# Appendix A. Pressure floor on the exposure time of deep trenches in spatial ALD

## A.1 Geometry, conventions and premises

In spatial atomic layer deposition a substrate moves at speed $U$ through a precursor zone of length $L$. Each point of it is therefore exposed for the residence time $\tau=L/U$ at a constant total pressure $P$. The substrate carries a trench of depth $H$ and width $b$, with two parallel side walls and a flat bottom. The trench is taken to be infinitely long, and amounts of substance are counted per unit of its length.

The coordinate $x$ runs from the mouth, $x=0$, to the bottom, $x=H$. The time $t$ is counted from the instant at which the mouth enters the zone. The number density of precursor molecules, averaged across the width, is $n(x,t)$. Their flux per unit open cross-section is $J(x,t)$, positive toward the bottom. The fraction of surface sites that have reacted is $\theta(x,t)$ on the side walls and $\theta_b(t)$ on the bottom. Boltzmann's constant is $k$.

The derivation rests on six premises.

1. **Gas.** The gas is ideal, with uniform temperature $T$ and uniform total pressure $P$. At $t=0$ the trench contains carrier gas at this pressure and no precursor, and $\theta=\theta_b=0$.
2. **Dilution.** The mole fraction $y$ of precursor in the zone satisfies $y\ll1$, and transport is treated to first order in $y$. The carrier gas in the trench is at rest, and the reaction products affect neither transport nor reaction.
3. **Supply.** For $t>0$ the density at the mouth is held at its value in the zone,
$$n(0,t)=n_0=\frac{yP}{kT}.\tag{A1}$$
4. **Transport.** The trench is deep, $H\gg b$, and transport is one-dimensional. The gradient of the precursor's partial pressure is balanced by the sum of two drag forces, one from the walls and one from the carrier gas. Both are linear in $J$, with coefficients independent of $x$ and $t$, and the wall coefficient is independent of $P$.
5. **Self-limiting reaction.** A saturated surface has taken up $N_s$ precursor molecules per unit area, with $N_s$ independent of $P$. The molecules do not decompose in the gas, and once bound they neither desorb nor migrate. The width $b$ is constant during the exposure.
6. **Sharp front.** The reaction is instantaneous, so that $n=0$ wherever $\theta<1$. Uptake is then limited by diffusion.

Whenever $P$ is varied, $y$, $T$, $N_s$, $H$ and $b$ are held fixed unless stated otherwise. Section A.7 drops premise 6 and weakens premise 3.

## A.2 Pressure dependence of the transport coefficient

The partial pressure of the precursor is $nkT$, so the driving force per unit volume is $-kT\,\partial n/\partial x$. The wall drag per unit volume is written as $kTJ/D_K$, which defines the Knudsen diffusivity $D_K$ of the trench.

The drag from the carrier follows from the Maxwell–Stefan law for an isothermal binary ideal gas. If $y_\ell$ is the local mole fraction of precursor, $J_c$ the carrier flux and $D_m$ the binary molecular diffusivity, this drag is $kT[(1-y_\ell)J-y_\ell J_c]/D_m$. By premise 2 it reduces to $kTJ/D_m$. The force balance of premise 4 is then

$$-kT\,\frac{\partial n}{\partial x}=\frac{kT}{D_K}\,J+\frac{kT}{D_m}\,J .$$

Solving for the flux gives Fick's law with the Bosanquet combination of the two diffusivities:

$$J=-D\,\frac{\partial n}{\partial x},\qquad \frac1D=\frac1{D_K}+\frac1{D_m}.\tag{A2}$$

For precursor molecules of mass $m$, the Knudsen diffusivity is expressed through the width and the Maxwellian mean speed $\bar v$:

$$D_K=\gamma\,b\,\bar v,\qquad \bar v=\sqrt{\frac{8kT}{\pi m}}.\tag{A3}$$

The dimensionless factor $\gamma$ is a parameter of the given trench. By premise 4 it does not depend on $P$.

In the kinetic theory of an ideal gas with binary collisions, $D_m$ at fixed temperature is inversely proportional to the total number density $P/kT$. Hence the product

$$B=P\,D_m\tag{A4}$$

is independent of pressure. For hard spheres with collision diameter $\sigma$ (the mean of the two molecular diameters), the first Chapman–Enskog approximation gives

$$B=\frac38\,\frac{kT}{\sigma^2}\sqrt{\frac{kT}{2\pi\mu}},\qquad \mu=\frac{m\,m_c}{m+m_c},\tag{A5}$$

where $m_c$ is the mass of a carrier molecule. The bounds derived below use the constancy of $B$; equation (A5) serves to evaluate it.

The two drag forces are equal when $D_m=D_K$, that is, at the crossover pressure

$$P_c=\frac{B}{D_K}.\tag{A6}$$

With this definition (A2) becomes $1/D=(P_c+P)/B$. Multiplying $D$ by the mouth density (A1) gives

$$D\,n_0=\frac{yB}{kT}\,\frac{P}{P+P_c}<\frac{yB}{kT}.\tag{A7}$$

The product $Dn_0$ sets the diffusive flux over a given distance. It increases with $P$ but is bounded, because for $P\gg P_c$ the rise of $n_0$ in proportion to $P$ is cancelled by the fall of $D$ in proportion to $1/P$.

## A.3 Conservation of precursor

A slice of the trench between $x$ and $x+dx$ holds $b\,n\,dx$ molecules in the gas. Its two side walls hold $2N_s\theta\,dx$ bound molecules. The sum changes by the net inflow through the two faces of the slice, which is $-b\,(\partial J/\partial x)\,dx$ per unit time. Division by $b\,dx$ gives

$$\frac{\partial}{\partial t}\left(n+n_s\theta\right)=-\frac{\partial J}{\partial x}=D\,\frac{\partial^2n}{\partial x^2},\qquad n_s=\frac{2N_s}{b}.\tag{A8}$$

The density $n_s$ is the capacity of the side walls per unit trench volume. The bottom has the same area as the open cross-section, so its balance reads

$$J(H,t)=N_s\,\frac{d\theta_b}{dt}.\tag{A9}$$

The ratio of the amount of precursor that the gas can hold to the amount that the side walls can bind is the Stefan number

$$S=\frac{n_0}{n_s}=\frac{P}{P_s},\qquad P_s=\frac{2N_skT}{y\,b}.\tag{A10}$$

The problem thus contains two pressure scales: $P_c$ for the change in the dominant drag, and $P_s$ for storage of precursor in the gas.

## A.4 Motion of the sharp front

Under premise 6 the trench divides at a moving depth $X(t)$, with $X(0)=0$. Above the front, for $x<X$, the walls are saturated and $\theta=1$. Below it, $n=0$ and $\theta=0$. Since $\theta$ is constant in the saturated region, (A8) reduces there to

$$\frac{\partial n}{\partial t}=D\,\frac{\partial^2n}{\partial x^2},\qquad n(0,t)=n_0,\qquad n(X,t)=0 .\tag{A11}$$

The last condition follows from the continuity of $n$, which a finite flux requires.

In a time $dt$ the front receives $bJ(X,t)\,dt$ molecules and advances by $dX$. This advance binds $2N_s\,dX$ molecules on the two walls. It adds no gas-phase precursor to first order in $dX$, because $n$ vanishes at the front. Equating supply and uptake gives

$$n_s\,\frac{dX}{dt}=-D\left.\frac{\partial n}{\partial x}\right|_{x=X}.\tag{A12}$$

We first solve these equations in the quasi-steady approximation, which sets $\partial n/\partial t=0$ in (A11). Section A.6 shows that this is the limit $S\to0$ and bounds the error at finite $S$. With $\partial^2n/\partial x^2=0$ the profile is linear, and the flux is uniform above the front:

$$n=n_0\left(1-\frac{x}{X}\right),\qquad J=\frac{Dn_0}{X}.$$

Insertion into (A12) gives $n_sX\,dX=Dn_0\,dt$. Integration from $X(0)=0$ yields

$$X^2=\frac{2Dn_0}{n_s}\,t=\frac{b\,Dn_0}{N_s}\,t .\tag{A13}$$

The factor 2 from the integration cancels the factor 2 that counts the walls. The side walls are saturated when $X=H$, which happens at the quasi-steady saturation time

$$t_{\rm qs}=\frac{N_sH^2}{b\,Dn_0}.\tag{A14}$$

## A.5 The pressure floor

Substituting $n_0$ from (A1) and $1/D$ from (A2) into (A14) gives

$$t_{\rm qs}=\frac{N_sH^2kT}{b\,yP}\left(\frac1{D_K}+\frac1{D_m}\right).$$

Moving the factor $1/P$ inside the bracket and using (A4) leads to the central result:

$$\boxed{\,t_{\rm qs}=\frac{N_sH^2kT}{b\,y}\left[\frac{1}{P\,D_K}+\frac1B\right]\,}\tag{A15}$$

The first term in the bracket is positive and decreases as $1/P$. The second does not contain $P$. Therefore $t_{\rm qs}$ decreases monotonically with pressure and approaches a positive limit from above:

$$t_{\rm qs}=t_\infty\left(1+\frac{P_c}{P}\right)>t_\infty,\qquad \boxed{\,t_\infty=\frac{N_sH^2kT}{b\,y\,B}\,}\tag{A16}$$

At fixed mole fraction, no increase of the total pressure brings the saturation time below the floor $t_\infty$. At $P=P_c$ the quasi-steady time $t_{\rm qs}$ is twice the floor, and $t_{\rm qs}$ lies within a fraction $\delta$ of the floor when $P\ge P_c/\delta$.

The floor does not contain $D_K$ and is therefore independent of the factor $\gamma$. With the hard-sphere expression (A5) it becomes

$$t_\infty=\frac83\,\frac{N_s\sigma^2H^2}{b\,y}\sqrt{\frac{2\pi\mu}{kT}}.\tag{A17}$$

The two terms of (A15) scale differently with the size of the trench. By (A3), the Knudsen term at fixed $\gamma$ is proportional to $(H/b)^2$, whereas the floor is proportional to $b\,(H/b)^2$. Of two trenches with the same aspect ratio, the wider one has the higher floor.

The exposure, defined as precursor partial pressure $p_0=yP$ times duration, follows from (A15) as

$$p_0\,t_{\rm qs}=\frac{N_sH^2kT}{b}\left(\frac1{D_K}+\frac PB\right).\tag{A18}$$

It grows linearly with $P$. If the total pressure is raised by adding carrier gas at fixed $p_0$, instead of at fixed $y$, the saturation time therefore increases.

## A.6 Storage of precursor in the gas

By (A10) the Stefan number grows in proportion to $P$. The limit of high pressure thus leaves the range $S\ll1$, and the floor has to be established for (A11) with its time derivative retained.

### Similarity solution

Equations (A11) and (A12) contain no fixed length until the front reaches the bottom. We therefore seek a solution that depends on $x/\sqrt{Dt}$:

$$n=n_0\left[1-\frac{\operatorname{erf}\!\big(x/2\sqrt{Dt}\big)}{\operatorname{erf}\lambda}\right],\qquad X=2\lambda\sqrt{Dt},\tag{A19}$$

where $\operatorname{erf}w=(2/\sqrt\pi)\int_0^we^{-\xi^2}d\xi$ and $\lambda$ is a positive constant. The error function of $x/(2\sqrt{Dt})$ solves the diffusion equation, and the bracket equals 1 at $x=0$ and 0 at $x=X$. All of (A11) is thus satisfied. The two sides of (A12) are

$$n_s\frac{dX}{dt}=n_s\lambda\sqrt{\frac Dt},\qquad -D\left.\frac{\partial n}{\partial x}\right|_{X}=\frac{n_0\,e^{-\lambda^2}}{\sqrt\pi\,\operatorname{erf}\lambda}\sqrt{\frac Dt}.$$

They agree at all times if

$$\sqrt\pi\,\lambda\,e^{\lambda^2}\operatorname{erf}\lambda=S .\tag{A20}$$

With the mouth held at $n_0$ throughout, the front then reaches the bottom at the saturation time

$$t_H=\frac{H^2}{4\lambda^2D}.\tag{A21}$$

### Comparison with the quasi-steady time

In terms of the Stefan number, (A14) reads $t_{\rm qs}=H^2/(2DS)$. With the abbreviation $z=2\lambda^2$, the ratio of the two times is $t_H/t_{\rm qs}=S/z$. We call this ratio $G(z)$. Using (A20) and rescaling the variable in the error function by $\lambda$ gives

$$G(z)=\frac{\sqrt\pi\,e^{\lambda^2}\operatorname{erf}\lambda}{2\lambda}=\int_0^1e^{z(1-\xi^2)/2}\,d\xi .$$

Expanding the exponential produces the integrals $I_j=\int_0^1(1-\xi^2)^j\,d\xi$. Integration by parts gives $I_j=2j\,I_{j-1}/(2j+1)$ with $I_0=1$, so that $I_j=2^jj!/(2j+1)!!$. Hence

$$G(z)=\sum_{j=0}^\infty\frac{z^j}{(2j+1)!!}=1+\frac z3+\frac{z^2}{15}+\dots\tag{A22}$$

All coefficients are positive, so $G>1$ for $z>0$. Moreover $S=zG(z)$ rises monotonically from zero to infinity, so (A20) has one positive root for each $S$.

An upper bound follows from the series $S=\sum_{j\ge1}z^j/(2j-1)!!$. For $j\ge1$ we have $(2j+1)!!\ge3\,(2j-1)!!$, with strict inequality for $j\ge2$. Comparison term by term gives $G-1<S/3$. Together with (A16) this yields

$$t_\infty<t_{\rm qs}<t_H<t_{\rm qs}\left(1+\frac S3\right).\tag{A23}$$

Storage in the gas lengthens the saturation time, by a fraction of $t_{\rm qs}$ smaller than $S/3$. Equation (A15) is therefore the limit of $t_H$ for $S\to0$, and the floor holds for every value of $S$.

### The pressure of shortest saturation time $t_H$

By (A10) the pressure is $P=P_s\,zG(z)$, an increasing function of $z$. Inserting this into $t_H=t_\infty(1+P_c/P)\,G$ gives

$$\frac{t_H}{t_\infty}=G(z)+\frac{\varepsilon}{z},\qquad \varepsilon=\frac{P_c}{P_s}.\tag{A24}$$

The derivative with respect to $z$ vanishes when

$$z^2G'(z)=\varepsilon .\tag{A25}$$

By (A22) the left side rises monotonically from zero to infinity, so this equation has a single root. Because (A24) diverges both for $z\to0$ and for $z\to\infty$, the root is a minimum. It defines a pressure $P_{\rm opt}$ and a shortest time $t_{\min}$. Above $P_{\rm opt}$, a further increase of pressure lengthens $t_H$.

For $\varepsilon\ll1$ the root is small, so that $G'\to1/3$ and $G\to1$. To leading order $z=\sqrt{3\varepsilon}$ and

$$P_{\rm opt}\simeq\sqrt{3P_cP_s}.\tag{A26}$$

The shortest time can be bracketed for any $\varepsilon$. From below, $G>1+z/3$, and $z/3+\varepsilon/z\ge2\sqrt{\varepsilon/3}$ by the inequality of arithmetic and geometric means. From above, $t_{\min}$ cannot exceed the upper bound in (A23) evaluated at $P=\sqrt{3P_cP_s}$, where $P_c/P=S/3=\sqrt{\varepsilon/3}$. Thus

$$1+2\sqrt{\frac\varepsilon3}<\frac{t_{\min}}{t_\infty}<\left(1+\sqrt{\frac\varepsilon3}\right)^2 .\tag{A27}$$

## A.7 Finite reaction rate, depleted supply and the trench bottom

We now drop premise 6 and allow any rate law for the surface reaction. We also replace premise 3 by the inequality $n(0,t)\le n_0$, which admits depletion of the gas above the mouth. The balances (A8) and (A9) remain valid, since they express conservation of molecules.

Consider the first moment in depth of all the precursor in the trench, gaseous and bound, per unit cross-section:

$$M(t)=\int_0^Hx\,(n+n_s\theta)\,dx+HN_s\theta_b .$$

By premise 1, $M(0)=0$. Differentiating, using (A8) and (A9), and integrating by parts gives

$$\frac{dM}{dt}=-\int_0^Hx\,\frac{\partial J}{\partial x}\,dx+HJ(H,t)=\int_0^HJ\,dx=D\,[\,n(0,t)-n(H,t)\,].\tag{A28}$$

Since $n(0,t)\le n_0$ and $n(H,t)\ge0$, the right side is at most $Dn_0$. Integration over time gives $M(t)\le Dn_0t$.

Suppose that at time $t$ the coverage is at least $\theta_*>0$ everywhere on the side walls. The gas contribution to $M$ is not negative, so

$$M\ge\theta_*\,\frac{n_sH^2}{2}+HN_s\theta_b=\frac{N_sH^2}{b}\left(\theta_*+\frac bH\,\theta_b\right).$$

Combining the two inequalities and using (A14) and (A16) gives

$$t\ \ge\ t_{\rm qs}\left(\theta_*+\frac bH\,\theta_b\right)>t_\infty\left(\theta_*+\frac bH\,\theta_b\right).\tag{A29}$$

Saturation of the side walls, $\theta_*=1$, therefore takes longer than $t_\infty$ whatever the rate law. Saturation of the bottom as well raises the bound by the factor $1+b/H$. The quasi-steady sharp front attains the first inequality: after it arrives at $x=H$, the flux $Dn_0/H$ saturates the bottom in the further time $N_sH/(Dn_0)=(b/H)\,t_{\rm qs}$.

For the side walls to be saturated in one pass through the zone, the residence time $\tau=L/U$ must exceed $t_\infty$. At any total pressure this requires

$$U<\frac{L\,b\,y\,B}{N_sH^2kT},\qquad\text{or equivalently}\qquad y>\frac{N_sH^2kT}{b\,B\,\tau}.\tag{A30}$$

If $\tau<t_H$, the sharp front of (A19) has not reached the bottom when the trench leaves the zone. Since $X\propto\sqrt t$ and $t_H>t_\infty$, its depth at that instant obeys

$$X(\tau)=H\sqrt{\frac{\tau}{t_H}}<\sqrt{\frac{b\,y\,B\,\tau}{N_skT}}.\tag{A31}$$

## A.8 Numerical illustration: ZnO in a silicon trench

Consider a silicon trench of width $b$ = 10 μm and depth $H$ = 500 μm, with aspect ratio 50, coated with ZnO at $T$ = 450 K and $P$ = 1 atm. The precursor is diethylzinc, of mass 123.5 amu, at mole fraction $y$ = 0.001. The carrier is nitrogen, of mass 28 amu. The walls are taken to be covered with ZnO from earlier cycles, so no property of silicon enters.

Three model parameters are assumed: a growth per cycle $d_c$ = 0.2 nm, a collision diameter $\sigma$ = 0.5 nm, and a Knudsen factor $\gamma$ = 0.7. The results below rest on them and are those of the model.

**Saturation density.** The film is taken to have the density of wurtzite ZnO, whose hexagonal cell of volume $\sqrt3\,a^2c/2$ contains two zinc atoms. The compiled room-temperature lattice constants are $a$ = 3.25 Å and $c$ = 5.207 Å (listed in arXiv:1206.3780). They give a zinc density $\rho=4/(\sqrt3\,a^2c)$ of 42.0 nm⁻³. If each bound precursor molecule leaves one zinc atom in the film, $N_s=\rho\,d_c$, which is 8.40 nm⁻².

**Transport.** Equation (A3) gives $\bar v$ = 278 m/s and $D_K$ = 19.4 cm²/s. Equation (A5) gives $B$ = 1.51 Pa m²/s, so that $D_m$ = 0.149 cm²/s at the working pressure. The two pressure scales are $P_c$ = 774 Pa and $P_s$ = 10.4 MPa. The working pressure lies between them, with $P_c/P$ = 0.00764 and $S$ = 0.00971.

**Floor.** Equation (A16) gives

$t_\infty$ = 0.8666 s.

The table lists the quasi-steady time from (A15) and the time $t_H$ from (A20) and (A21) at five total pressures, with the same mole fraction throughout.

| $P$ (atm) | $D$ (cm²/s) | $S$ | $t_{\rm qs}$ (s) | $t_H$ (s) | $t_H/t_\infty$ |
|---|---|---|---|---|---|
| 0.001 | 17.2 | 9.71 × 10⁻⁶ | 7.488 | 7.488 | 8.641 |
| 0.01 | 8.42 | 9.71 × 10⁻⁵ | 1.529 | 1.529 | 1.764 |
| 0.1 | 1.38 | 9.71 × 10⁻⁴ | 0.9328 | 0.9331 | 1.077 |
| 1 | 0.147 | 0.00971 | 0.8732 | 0.8760 | 1.011 |
| 10 | 0.0148 | 0.0971 | 0.8672 | 0.8949 | 1.033 |

At 1 atm the saturation time exceeds the floor by 1.1 %. With $\varepsilon$ = 7.42 × 10⁻⁵, the root of (A25) places the minimum at $P_{\rm opt}$ = 1.54 atm, where $t_{\min}$ = 0.8752 s. The largest reduction of $t_H$ available from raising the pressure above 1 atm is thus 0.093 %. At 10 atm the time $t_H$ is longer than at 1 atm, because of storage in the gas. By (A29), saturating the bottom as well takes more than 0.884 s at any pressure.

The saturation time falls steeply at low pressure, passes twice the floor at $P_c$ and levels off just above $t_\infty$ = 0.8666 s, as the plot of $t_H$ and $t_{\rm qs}$ against $P$ shows for this trench at $y$ = 0.001 and $T$ = 450 K. The two curves nearly coincide up to the shallow minimum of $t_H$ at $P_{\rm opt}$ = 1.54 atm. Beyond it $t_{\rm qs}$ continues to approach the floor, whereas storage in the gas makes $t_H$ rise again.

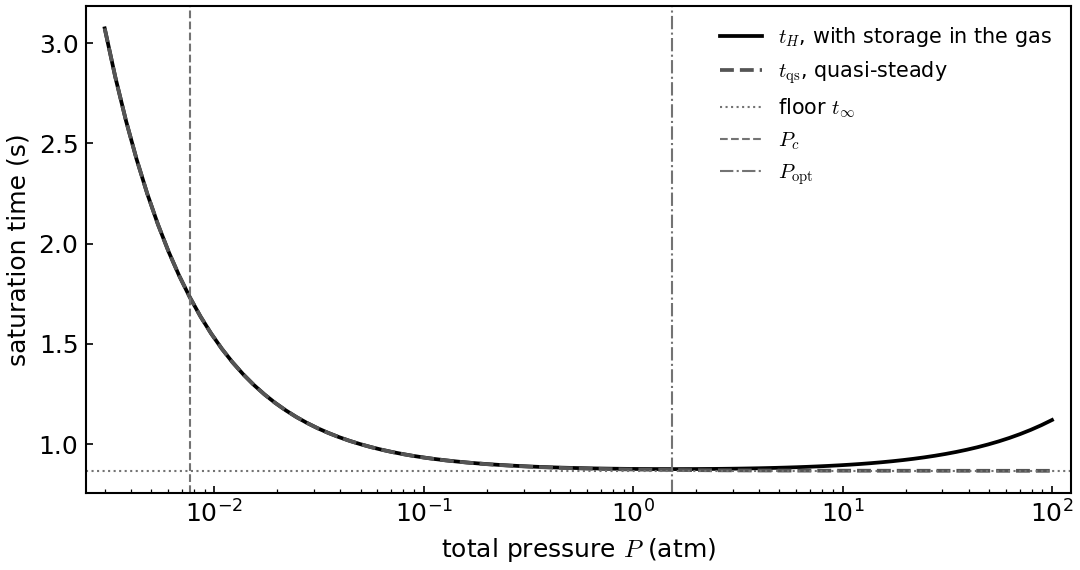

**Substrate speed.** For a precursor zone of length $L$ = 20 mm, (A30) restricts single-pass saturation of the side walls to speeds below 23.1 mm/s. At a speed of 100 mm/s the residence time is 0.20 s, which is below the floor. By (A31), when the trench leaves the zone the front is at a depth of 239 μm at 1 atm, and at any total pressure its depth at that instant is less than 240 μm. Saturating the side walls to the full depth of 500 μm at this speed requires a mole fraction above 0.00433.